# Threshold shift of a nanocrystal memory cell

## Statement

A planar memory cell has, in order from the channel to the gate, a tunnel layer, a layer of dots and a control layer. The dots have areal density $n_d$ and height $t_{dot}$, and each holds on average $v$ electrons more than in the neutral state. The control layer has thickness $t_c$ and permittivity $\varepsilon_{ox}$, and the dot layer has permittivity $\varepsilon_{dot}$. The stored electrons shift the threshold voltage by

$$
\Delta V_T=\frac{q\,n_d\,v}{\varepsilon_{ox}}\left[t_c+\frac{\varepsilon_{ox}}{\varepsilon_{dot}}\,\frac{t_{dot}}{2}\right].
\tag{1}
$$

An equivalent form is

$$
\Delta V_T=\frac{q\,n_d\,v}{C_d},\qquad
\frac1{C_d}=\frac{t_c}{\varepsilon_{ox}}+\frac{t_{dot}}{2\,\varepsilon_{dot}},
\tag{2}
$$

where $C_d$ is the capacitance per area between the mid-plane of the dot layer and the gate.

**Conventions.** The elementary charge $q$ is positive, so an electron carries $-q$. Permittivities are absolute: each is a relative permittivity times $\varepsilon_0$. The shift is the threshold voltage with stored electrons minus the threshold voltage with neutral dots. The coordinate $z$ is zero at the channel interface and grows towards the gate, which lies at $z=L$. The dot layer extends from $z_1$ to $z_2=z_1+t_{dot}$, and the control layer from $z_2$ to $L=z_2+t_c$. Potentials are measured from the neutral semiconductor body.

## Premises

1. **Layered permittivity.** The stack is a linear dielectric in which $D_z=\varepsilon(z)E_z$, with $\varepsilon$ a function of depth. The dot layer has the value $\varepsilon_{dot}$ over its whole lateral extent, gaps between the dots included.
2. **No net lateral flux.** Lateral means are taken over an area $A$ through whose side walls the net displacement flux vanishes at every depth. A periodic arrangement averaged over whole periods satisfies this.
3. **Metal gate.** The gate surface is an equipotential. The gate voltage is $V_G=\phi(L)+\Phi$, where the contact offset $\Phi$ does not depend on the stored charge.
4. **Threshold criterion.** Threshold is the state in which the lateral mean of the potential at $z=0$ equals $\psi_T$ and the lateral mean of $D_z$ just inside the insulator equals $D_T$. Both values are the same with and without stored electrons.
5. **Stored charge.** The charge that differs between the two states lies in the dots, and its vertical centroid is at their mid-height. All other insulator charge is unchanged.

The charges themselves may be discrete: no premise requires them to be spread evenly over the area.

## Proof

### Step 1: reduce the problem to one dimension

Let a bar denote the mean over $A$. Gauss's law for the free charge density $\rho$ is $\nabla\cdot\mathbf D=\rho$. Its lateral mean is

$$
\frac1A\oint \mathbf D_\parallel\cdot\mathbf n\,d\ell+\frac{d\bar D_z}{dz}=\bar\rho(z).
$$

The first term arises from the two-dimensional divergence theorem. It is the flux through the side walls per unit depth, divided by $A$, and premise 2 makes it zero. Hence

$$
\frac{d\bar D_z}{dz}=\bar\rho(z).
\tag{3}
$$

Because $\varepsilon$ does not vary laterally, it can be taken outside the mean:

$$
\bar D_z=\overline{\varepsilon(z)E_z}=-\varepsilon(z)\frac{d\bar\phi}{dz}.
\tag{4}
$$

Equations (3) and (4) contain the stored charge through its lateral mean $\bar\rho$. Two arrangements with the same $\bar\rho(z)$ therefore give the same mean potential under the same mean boundary conditions.

### Step 2: integrate from the channel to the gate

At threshold, premise 4 fixes $\bar D_z(0)=D_T$. Integration of (3) gives

$$
\bar D_z(z)=D_T+\int_0^z\bar\rho(z')\,dz'.
$$

Insert this into (4), divide by $-\varepsilon(z)$ and integrate from $0$ to $L$. With $\bar\phi(0)=\psi_T$ and the gate relation of premise 3, the threshold voltage is

$$
V_T=\Phi+\psi_T-D_T\int_0^L\frac{dz}{\varepsilon(z)}
-\int_0^L\frac{dz}{\varepsilon(z)}\int_0^z\bar\rho(z')\,dz'.
\tag{5}
$$

### Step 3: subtract the neutral state

Write (5) once for the charged dots and once for the neutral dots. The terms containing $\Phi$, $\psi_T$ and $D_T$ are equal in the two states. The contribution of unchanged insulator charge also cancels, since (5) is linear in $\bar\rho$. With $\Delta\bar\rho$ the density of the added charge,

$$
\Delta V_T=-\int_0^L\frac{dz}{\varepsilon(z)}\int_0^z\Delta\bar\rho(z')\,dz'.
\tag{6}
$$

### Step 4: exchange the order of integration

The integration region in (6) is the triangle $0\le z'\le z\le L$. For fixed $z'$, the variable $z$ runs from $z'$ to $L$. The charge per area is finite and $1/\varepsilon$ is bounded, so Fubini's theorem permits the exchange:

$$
\Delta V_T=-\int_0^L\Delta\bar\rho(z')\,S(z')\,dz',
\qquad
S(z')=\int_{z'}^{L}\frac{dz}{\varepsilon(z)}.
\tag{7}
$$

The weight $S(z')$ is the inverse capacitance per area between the plane at $z'$ and the gate.

### Step 5: evaluate the weight in the dot layer

For a plane at $z'$ within the dot layer, the path to the gate crosses a length $z_2-z'$ of the dot layer and then the whole control layer. Therefore

$$
S(z')=\frac{z_2-z'}{\varepsilon_{dot}}+\frac{t_c}{\varepsilon_{ox}},
\qquad z_1\le z'\le z_2.
\tag{8}
$$

### Step 6: insert the stored electrons

There are $n_dv$ added electrons per area. Describe their vertical distribution by $f(z)$, which is zero outside the dot layer and has unit integral. Then

$$
\Delta\bar\rho(z)=-q\,n_d\,v\,f(z).
$$

Substitution in (7) and (8) gives

$$
\Delta V_T=q\,n_d\,v\left[\frac{t_c}{\varepsilon_{ox}}
+\frac{z_2-z_q}{\varepsilon_{dot}}\right],
\qquad
z_q=\int_{z_1}^{z_2}z\,f(z)\,dz.
\tag{9}
$$

The distribution enters through its centroid $z_q$ because the weight (8) is linear in $z'$. Premise 5 sets $z_q=(z_1+z_2)/2$, so $z_2-z_q=t_{dot}/2$. Equation (9) becomes

$$
\Delta V_T=q\,n_d\,v\left[\frac{t_c}{\varepsilon_{ox}}
+\frac{t_{dot}}{2\varepsilon_{dot}}\right].
$$

Taking $1/\varepsilon_{ox}$ out of the bracket gives (1). $\blacksquare$

## The same result from the added field

A uniform charge distribution over the height of the dot layer shows where the factor one half comes from. Let $\Delta\bar D_z$ be the difference in mean displacement between the two threshold states. By premise 4 it vanishes at the channel, and equation (3) gives its value in each layer:

| Layer | Added displacement $\Delta\bar D_z$ | Contribution to $\Delta V_T=-\int\Delta\bar D_z\,dz/\varepsilon$ |
|---|---|---|
| Tunnel layer | $0$ | $0$ |
| Dot layer | $-q n_d v\,(z-z_1)/t_{dot}$ | $q n_d v\,t_{dot}/(2\varepsilon_{dot})$ |
| Control layer | $-q n_d v$ | $q n_d v\,t_c/\varepsilon_{ox}$ |

In the dot layer the magnitude of the added displacement rises linearly from zero to $q n_d v$. Its mean over that layer is half the final value, which supplies the factor one half. The contributions add up to (1).

A uniformly charged sphere of diameter $t_{dot}$ leads to the same sum. The area of its horizontal cross-section at height $z$ is proportional to $(z-z_1)(z_2-z)$, so the normalised profile is

$$
f(z)=\frac{6\,(z-z_1)(z_2-z)}{t_{dot}^3}.
$$

With $u=(z-z_1)/t_{dot}$, the fraction of the charge below height $z$ is $3u^2-2u^3$. The integral of this fraction from $u=0$ to $u=1$ is $1/2$, as for the uniform distribution. Here the sphere describes the placement of the charge, while the permittivity remains that of premise 1.

## Consequences

**Tunnel layer.** Its thickness and permittivity do not appear in (1). At threshold the displacement in this layer has the same lateral mean in both states, so the mean voltage across it is unchanged.

**Sign.** Added electrons, $v>0$, raise the threshold voltage. A net removal of electrons, $v<0$, lowers it.

**Charge away from mid-height.** If the centroid lies a distance $\delta$ above the mid-plane, towards the gate, equation (9) gives

$$
\Delta V_T(\delta)=\Delta V_T(0)-\frac{q\,n_d\,v\,\delta}{\varepsilon_{dot}}.
\tag{10}
$$

For $v>0$, the smallest shift belongs to charge at the top face of the dots, $\delta=t_{dot}/2$, and the largest to charge at the bottom face, $\delta=-t_{dot}/2$.

**Permittivity of the dot layer.** Differentiation of (1) gives

$$
\frac{\partial\Delta V_T}{\partial\varepsilon_{dot}}
=-\frac{q\,n_d\,v\,t_{dot}}{2\,\varepsilon_{dot}^2}.
\tag{11}
$$

For $v>0$ the shift decreases monotonically as the permittivity assigned to the layer increases. Two values of that permittivity therefore bracket the shifts for all values between them.

**One electron.** A cell of area $A$ contains $N=n_dA$ dots and $Nv$ added electrons. One further electron raises the mean occupation $v$ by $1/N$. Equation (2) then gives the step

$$
\delta V_T=\frac{q\,n_d}{C_d}\,\frac1{n_dA}=\frac{q}{A\,C_d}.
\tag{12}
$$

The density $n_d$ cancels. At fixed area and layer data, the step per electron is the same for few and for many dots.

**Occupation from a measured shift.** Equation (2) can be solved for the mean number of added electrons per dot:

$$
v=\frac{C_d\,\Delta V_T}{q\,n_d}.
\tag{13}
$$

## Numerical illustration

Consider silicon dots under an Al₂O₃ control layer of thickness 12 nm. The model takes the control layer to be corundum with its $c$ axis along $z$. The permittivity component that enters $D_z=\varepsilon E_z$ is then the static one parallel to $c$, with relative value 11.614 (compiled value, Stokey 2021). The dot layer is assigned the static relative permittivity of bulk silicon, 11.7 (compiled value, Ioffe Institute).

The remaining parameters are assumed: a dot height of 5 nm, a dot density of 10¹² cm⁻², 2 added electrons per dot, and a square cell with a side of 50 nm. The results are those of this model cell.

The stored electron charge per area has the magnitude

$$
\sigma=q\,n_d\,v,
$$

which is 0.320 µC/cm². The effective distance in the square bracket of (1) is 14.5 nm. The two parts of the shift and their sum are:

| Quantity | Expression | Value |
|---|---|---|
| Control-layer part | $\sigma t_c/\varepsilon_{ox}$ | 373.9 mV |
| Dot-layer part | $\sigma t_{dot}/(2\varepsilon_{dot})$ | 77.3 mV |
| Threshold shift | sum of both | 451.3 mV |

The threshold therefore rises by **0.451 V**.

By (10), moving the charge to the top face of the dots would give 373.9 mV, and moving it to the bottom face 528.6 mV.

Where in the stack does the threshold shift build up, and how does this depend on the height of the charge? The plot shows the added mean potential $\Delta\bar\phi$, the difference between the charged and neutral threshold states, for three placements of the same charge per area, 0.320 µC/cm², with the layer thicknesses and permittivities of the model cell held fixed. All three curves are zero in the tunnel layer, separate within the dot layer and run parallel through the control layer to the gate at $z-z_1=$ 17 nm, where their values are the threshold shifts.

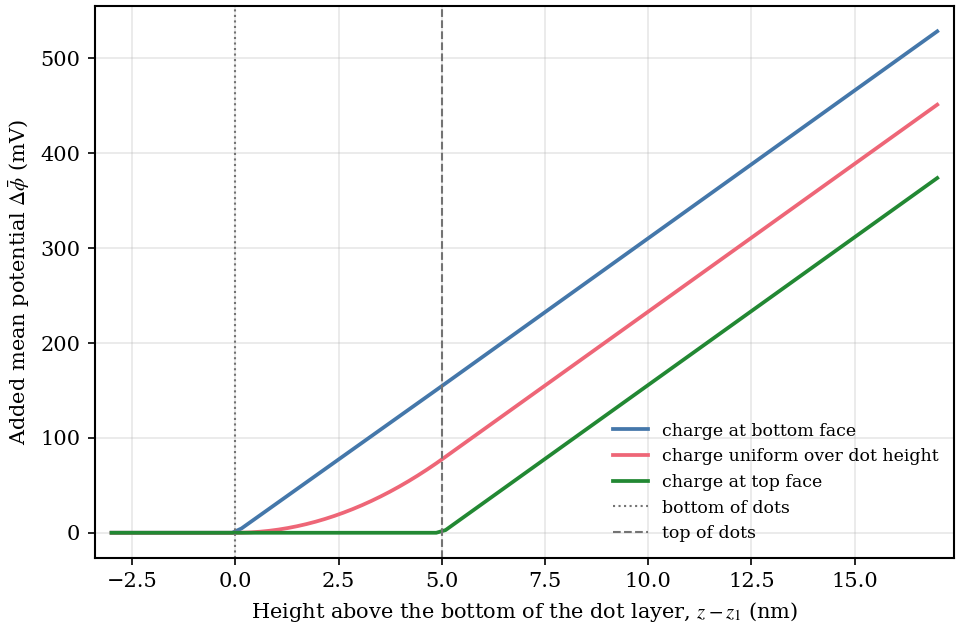

Assigning the dot layer the permittivity of the control layer instead gives 451.8 mV. By (11), every layer permittivity between the two relative values gives a shift between this result and the one in the table.

The cell contains 25 dots and 50 added electrons. By (12), each electron contributes 9.03 mV to the threshold shift.